# Two-centre 2p-π repulsion: multipole series and overlapping densities

## Problem

Model graphene as a planar honeycomb lattice with third neighbours at $R_3=$ 2.84 Å and first neighbours at $R_1=R_3/2=$ 1.42 Å. Each site carries the Slater orbital

$$\chi=(\zeta^5/\pi)^{1/2}\,z\,e^{-\zeta r},$$

with $z$ normal to the sheet and an assumed exponent $\zeta=$ 1.6 $a_0^{-1}$. Formulas are in atomic units, the interaction is unscreened, and all numbers belong to this model. With $\rho=\chi^2$, the repulsion integral of Pariser–Parr–Pople theory is

$$\gamma(R)=\iint\frac{\rho(\mathbf r_1)\,\rho(\mathbf r_2)}{|\mathbf R+\mathbf r_2-\mathbf r_1|}\,d^3r_1\,d^3r_2 .$$

Find $\gamma(R_3)$ and the drop $\Delta=\gamma(R_1)-\gamma(R_3)$. Compare the long-range form of $\gamma$ with the Ohno and Mataga–Nishimoto formulas.

## A wrong attempt

**This attempt is wrong, and so is its value of $\Delta$.**

**Step 1.** The density is proportional to $\cos^2\theta$, so its multipoles are a unit charge and a quadrupole,

$$\Theta=\langle r^2P_2(\cos\theta)\rangle=\frac25\cdot\frac{15}{2\zeta^2}=\frac{3}{\zeta^2}.$$

**Step 2.** Each centre acts on $1/R$ through the operator $1+\tfrac12\Theta\,\partial_z^2$. In the plane, $\partial_z^2R^{-1}=-R^{-3}$ and $\partial_z^4R^{-1}=9R^{-5}$, so

$$\gamma_{\rm mp}(R)=\left(1+\tfrac12\Theta\,\partial_z^2\right)^2\frac1R=\frac1R-\frac{3}{\zeta^2R^3}+\frac{81}{4\zeta^4R^5}.\tag{1}$$

**Step 3.** "The series terminates, so nothing has been left out, and $\gamma=\gamma_{\rm mp}$ at both distances."

**Step 4.** Then $\gamma(R_1)=$ 9.095 eV and $\gamma(R_3)=$ 4.883 eV, giving $\Delta=$ 4.212 eV **(wrong)**.

## The symptom

The density is even, so its Fourier transform $F(\mathbf k)$ is real, and

$$\gamma(R)=\frac1{2\pi^2}\int\frac{F^2}{k^2}\cos(\mathbf k\cdot\mathbf R)\,d^3k\le\gamma(0).\tag{2}$$

The one-centre value, derived below, is $\gamma(0)=$ 17.04 eV. The argument of Step 3 makes no reference to distance, so it would apply equally at $R_1/2$. There Eq. (1) gives 26.42 eV, which breaks the bound, and it diverges as $R\to0$. Termination of the series therefore cannot establish that it equals $\gamma$.

## The faulty line

Step 3 is at fault. The expansion of the Coulomb kernel converges for $|\mathbf r_2-\mathbf r_1|<R$, which is guaranteed if each charge lies within $R/2$ of its own nucleus. The radial distribution in $t=2\zeta r$ is $t^4e^{-t}/24$, so the fraction of each density outside that sphere is

$$w=e^{-\zeta R}\sum_{j=0}^4\frac{(\zeta R)^j}{j!}.$$

This is 57% at the bonding distance and 7.1% at $R_3$. Overlap contributes a term that decays exponentially, which no series in $1/R$ can represent.

## The mended derivation

Put $\mathbf q=\mathbf k/2\zeta$ and $x=2\zeta R$. The three-dimensional transform of $e^{-t}$ is $8\pi/(1+q^2)^2$, and the factor $z^2$ becomes a second derivative:

$$F=-\frac14\,\frac{\partial^2}{\partial q_z^2}\frac1{(1+q^2)^2}=\frac1{(1+q^2)^3}-\frac{6q_z^2}{(1+q^2)^4}.$$

Hence

$$F^2=\frac1{(1+q^2)^6}-\frac{12q_z^2}{(1+q^2)^7}+\frac{36q_z^4}{(1+q^2)^8}.$$

Let $U_n(x)$ be the inverse transform of $4\pi/[q^2(1+q^2)^n]$. The identity

$$\frac1{q^2(1+q^2)^n}=\frac1{q^2}-\sum_{m=1}^n\frac1{(1+q^2)^m}$$

reduces it to a Coulomb potential and derivatives of a Yukawa potential:

$$U_n=\frac1x-\sum_{j=0}^{n-1}\frac{(-1)^j}{j!}\left[\frac{\partial^j}{\partial s^j}\frac{e^{-x\sqrt s}}{x}\right]_{s=1}.$$

For a radial function evaluated in the plane, $q_z^2$ becomes $-D$ and $q_z^4$ becomes $3D^2$, with $D=x^{-1}\,d/dx$. Equation (2) then reads

$$\frac{\gamma}{2\zeta}=U_6+12\,DU_7+108\,D^2U_8 .$$

The $1/x$ parts give $1/x-12/x^3+324/x^5$, which reproduces Eq. (1). Collecting the exponential parts gives

$$\boxed{\gamma(R)=\frac1R-\frac{3}{\zeta^2R^3}+\frac{81}{4\zeta^4R^5}-2\zeta\,e^{-x}Q(x)}\tag{3}$$

with

$$Q=\frac{324}{x^5}+\frac{324}{x^4}+\frac{150}{x^3}+\frac{42}{x^2}+\frac{17}{2x}+\frac{3851}{2560}+\frac{651x}{2560}+\frac{389x^2}{10752}+\frac{47x^3}{13440}+\frac{3x^4}{17920}.$$

Equation (3) holds for all $R>0$ for parallel orbitals of equal exponent with axes perpendicular to $\mathbf R$. Every coefficient of $Q$ is positive, so Eq. (1) overestimates the repulsion at every distance. As $x\to0$ the poles cancel, leaving $\gamma(0)=2\zeta\cdot\frac{501}{2560}$.

With $d=1/\gamma(0)$, the Ohno and Mataga–Nishimoto formulas expand at large $R$ as

$$\frac1{\sqrt{R^2+d^2}}=\frac1R-\frac{d^2}{2R^3}+\dots,\qquad \frac1{R+d}=\frac1R-\frac d{R^2}+\dots$$

Ohno's correction has the power and sign of the charge–quadrupole term, with $\zeta^2d^2/2=$ 3.26 in place of 3. An electrostatic $R^{-2}$ term would require a dipole moment, which the even density lacks. The Mataga–Nishimoto $R^{-2}$ term is therefore not electrostatic.

The series (1) is indistinguishable from the full result (3) near $R_3$, lies slightly above it at $R_1$, and at shorter distances climbs through the bound $\gamma(0)=$ 17.04 eV. The plot shows both against $R$ for $\zeta=$ 1.6 $a_0^{-1}$, together with the two interpolation formulas for the same $\gamma(0)$. Ohno's curve stays close to the full result over the range shown, while the Mataga–Nishimoto curve lies well below it.

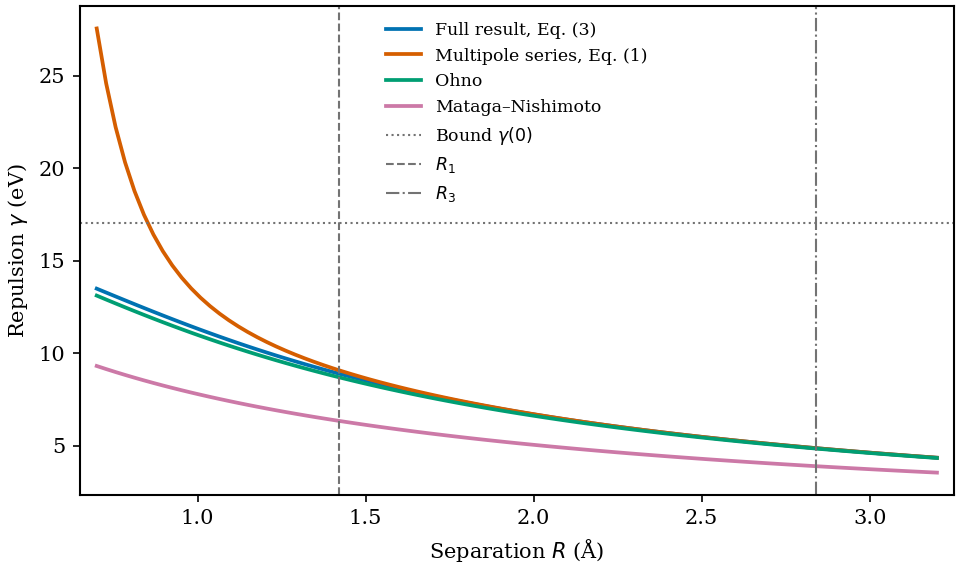

## Size of the error

| Quantity | Series (1), eV | Full result (3), eV | Excess, eV | Relative excess |
|---|---|---|---|---|
| $\gamma(R_1)$ | 9.0946 | 8.9103 | 0.184 | 2.1% |
| $\gamma(R_3)$ | 4.8829 | 4.8827 | 1.5 × 10⁻⁴ | 0.0031% |
| $\Delta$ | 4.2117 | 4.0276 | 0.184 | 4.6% |

For third neighbours, where $x=$ 17.2, the series is correct to better than one part in $10^4$, and **$\gamma(R_3)=$ 4.883 eV**. At the bonding distance, where $x=$ 8.59, its absolute error is more than $10^3$ times larger. That error passes into the drop, whose correct value is **$\Delta=$ 4.028 eV**.